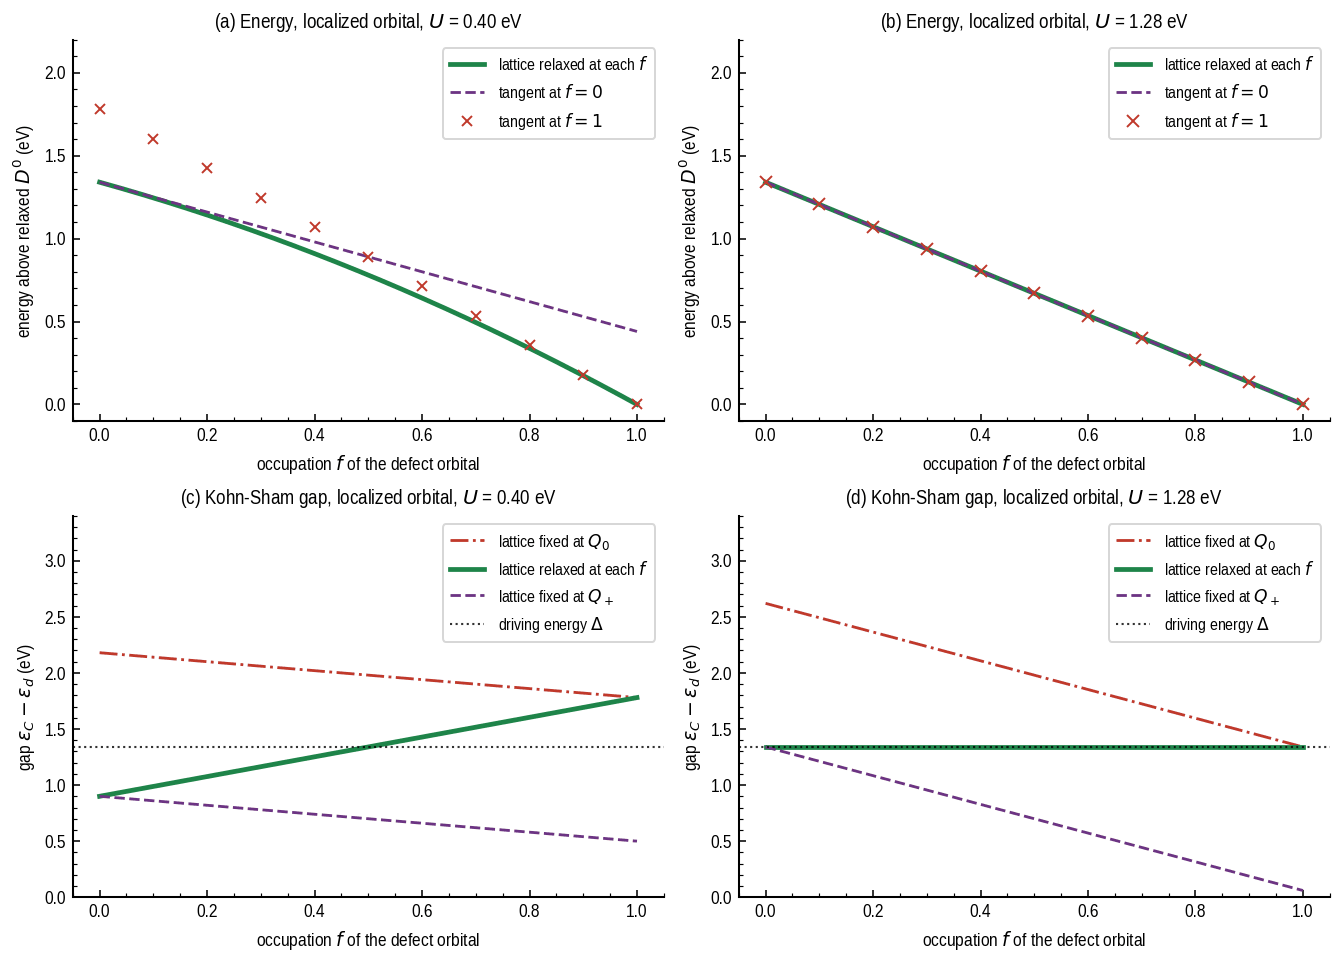

The next calculation should find out why a defect's Kohn-Sham gap stays constant while its orbital fills and the lattice follows. The green line in (d) does this, and it lies on the driving energy Δ, the energy released when relaxed D⁺ captures an electron from the band edge and becomes relaxed D⁰. The model behind the figure has one fully localized orbital, coupled linearly to one harmonic coordinate. The term in $U$ imitates the curvature of an approximate functional.

**Why the slope vanishes**

Two shifts compete. With the atoms held still, filling the orbital raises its level, so both broken lines fall by $U$ between $f=0$ and $f=1$. Relaxation lowers the level and carries the system from the purple line up to the red one. The vertical distance between those lines is the same in (c) and (d): it is $2\lambda$, with $\lambda$ the relaxation energy. The green line therefore has slope $2\lambda-U$. In (d), the red line descends by exactly its own height above the purple one, and nothing is left over.

This makes a flat green line a warning when relaxation is strong. A functional without curvature would give horizontal broken lines and a green line steeper than the one in (c).

The broken lines also show what the cancellation leaves uncorrected. At $f=\tfrac12$ the purple line has the same height in both panels. That height is the vertical capture energy at the D⁺ geometry $Q_+$, and $U$ does not move it. The empty-orbital gap at $Q_+$ misses it by $U/2$: 0.20 eV in (c), but 0.64 eV in (d). The setting that gives Δ from a single eigenvalue is the worse of the two for the optical transition.

**The calculation**

Take a real defect whose empty gap at $Q_+$ and filled gap at $Q_0$, the relaxed D⁰ geometry, agree in a supercell calculation. Keep the functional and add two single-point runs with frozen atoms:

1. D⁰ at $Q_+$
2. D⁺ at $Q_0$

Their eigenvalues complete the ends of both broken lines. The mean fall of the two lines is the electronic curvature $K$, the counterpart of $U$. Their total energies, each taken relative to the relaxed state of the same charge, give the relaxation energies $\lambda_0$ and $\lambda_+$, whose sum replaces $2\lambda$.

| Result | Why the relaxed gap is constant |
|---|---|
| $K$ and $\lambda_0+\lambda_+$ both near zero | The level hardly responds to filling or to the lattice |
| Both large and equal | Two large shifts cancel, as in (d) |
| Clearly unequal | The level is not linear in $f$, or the energies are inconsistently referenced |

In the third case, add a half-filled run at each frozen geometry before interpreting anything. Correct the total energies and eigenvalues of the charged cells consistently throughout. The image energy is quadratic in the charge, so an uncorrected part would pass directly into $K$.

**The control**

If the second row applies, repeat the set with the same functional for a defect in stiffer surroundings. The model gives a sharp forecast. Keep $U=1.28$ eV and the coupling, but double the force constant, which halves $\lambda$ from 0.64 to 0.32 eV. The green line should then tilt the opposite way from (c), with slope

$$2(0.32)-1.28=-0.64\ \text{eV}.$$

Its left end should stay where it is in (d), because the empty orbital at $Q_+$ has not yet displaced the lattice. The dotted line should drop by the lost relaxation energy, from 1.34 to 1.02 eV. An eigenvalue that gave Δ exactly would now be 0.32 eV too large, without having moved.

In the energy panels, the same change would bend the green curve of (b) the other way from (a), with both tangents beneath it. For a real pair of defects the orbital energy and $K$ will differ too, so the test is whether the second defect's two relaxed gaps separate. If its filled gap at $Q_0$ lies clearly below its empty gap at $Q_+$, the constancy belonged to a particular pairing of defect and functional, and Δ for the next defect should come from corrected total energies. If the gaps still agree although $\lambda_0+\lambda_+$ has fallen, $K$ must have fallen with it, and the cancellation has survived the change of defect.